## Does the noise amplification of a three-cell extrapolation survive correlated errors?

I have energies $E_i$ of a charged defect in three cubic MgO supercells with edges $L_i=n_iu$, $n_i=2,3,4$. I fit

$$E(L)=E_\infty+\frac{a}{L}+\frac{b}{L^3}$$

and extract the dielectric constant $\varepsilon$ from $a$. The weights of the energies in $E_\infty$ are 1.077, −6.231 and 6.154, so independent errors are amplified by 8.8. What changes if my errors are not independent?

## Answer

**Where independence enters.** Put $x_i=1/L_i$. Three energies fix three coefficients, so $E_\infty=\sum_i w_iE_i$ and $a=\sum_i v_iE_i$, with

$$w_i=\frac{x_jx_k(x_k^2-x_j^2)}{D},\qquad v_i=\frac{x_j^3-x_k^3}{D},$$

where $(i,j,k)$ is cyclic and $D$ is the sum of the three numerators of $w_i$. Reproducing a constant energy requires $\sum_i w_i=1$ and $\sum_i v_i=0$.

For zero-mean errors with covariance $C_{ij}$, the variance of $E_\infty$ is

$$\sigma_\infty^2=\sum_{ij}w_iw_jC_{ij}.$$

Independence removes the terms with $i\ne j$. With equal standard deviations $s$, this leaves $\sigma_\infty=s\sqrt{\sum_i w_i^2}$, your factor of 8.8.

**The correction.** Let each error be a shared part plus an independent part, with variances $\rho s^2$ and $(1-\rho)s^2$, where $0\le\rho\le1$. Then $C_{ii}=s^2$ and $C_{ij}=\rho s^2$ for $i\ne j$. Using the two sums above,

$$\sigma_\infty^2=s^2\sum_i w_i^2-\rho s^2\Big(\sum_i w_i^2-1\Big),$$

$$\sigma_a^2=(1-\rho)s^2\sum_i v_i^2 .$$

The correction to each variance is linear in $\rho$, with no higher terms. The shared part enters $E_\infty$ with factor 1 and cancels from $a$.

**Size for the extrapolated energy.** Take an assumed $s$ of 5 meV and an assumed $\rho$ of 0.5. Then $\sigma_\infty$ falls from 44.1 to 31.4 meV, and the amplification from 8.82 to 6.28.

The plot below shows $\sigma_\infty$ against $\rho$ for the three cells $n_i=2,3,4$, with $s$ held at 5 meV. The fall is gradual at first and steepens towards $\rho=1$, where only the shared part is left and $\sigma_\infty=s$.

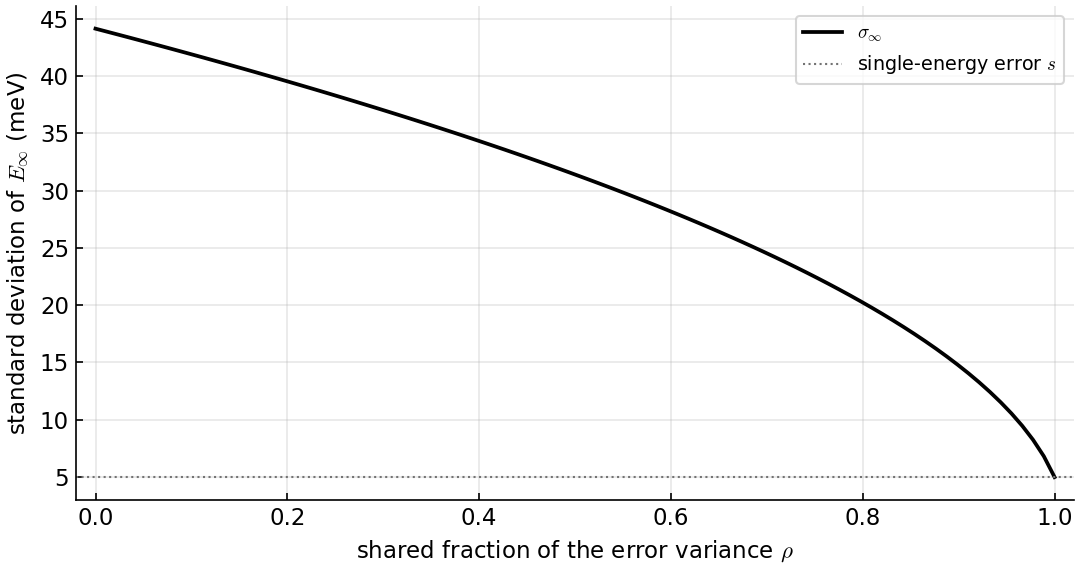

**Size for the dielectric constant.** For a point charge $qe$ repeated on a simple cubic lattice, with a neutralising background and uniform screening,

$$a=-\frac{q^2e^2\alpha}{8\pi\varepsilon_0\varepsilon},$$

$$\alpha=3-\sum_{\mathbf n\ne0}\left[\frac{\operatorname{erfc}(\sqrt\pi\,|\mathbf n|)}{|\mathbf n|}+\frac{e^{-\pi |\mathbf n|^2}}{\pi |\mathbf n|^2}\right],$$

where $\mathbf n$ runs over integer vectors. The sum gives $\alpha=$ 2.8373.

I set the model's screening to the compiled room-temperature static constant of MgO, 9.8 (Hong 2013), and assume $q=$ 2 and $u=$ 0.42 nm. Then $|a|$ is 0.834 eV nm. Since $\varepsilon\propto1/|a|$, to first order in the error

$$\frac{\sigma_\varepsilon}{\varepsilon}=\frac{\sigma_a}{|a|}.$$

This relative uncertainty falls from 9.51 % for independent errors to 6.72 % with the shared part. In absolute terms, $\sigma_\varepsilon$ falls from 0.932 to 0.659.

**The sign depends on the correlation pattern.** A shared offset helps here because $\sum_i w_i^2>1$. If instead the errors are fully correlated with the signs $+,-,+$ of the weights, all terms add and $\sigma_\infty=s\sum_i|w_i|$. For the same $s$ that is 67.3 meV, above the independent result.

So the factor of 8.8 belongs to equal, uncorrelated errors. For other errors, put their covariance matrix into the double sum.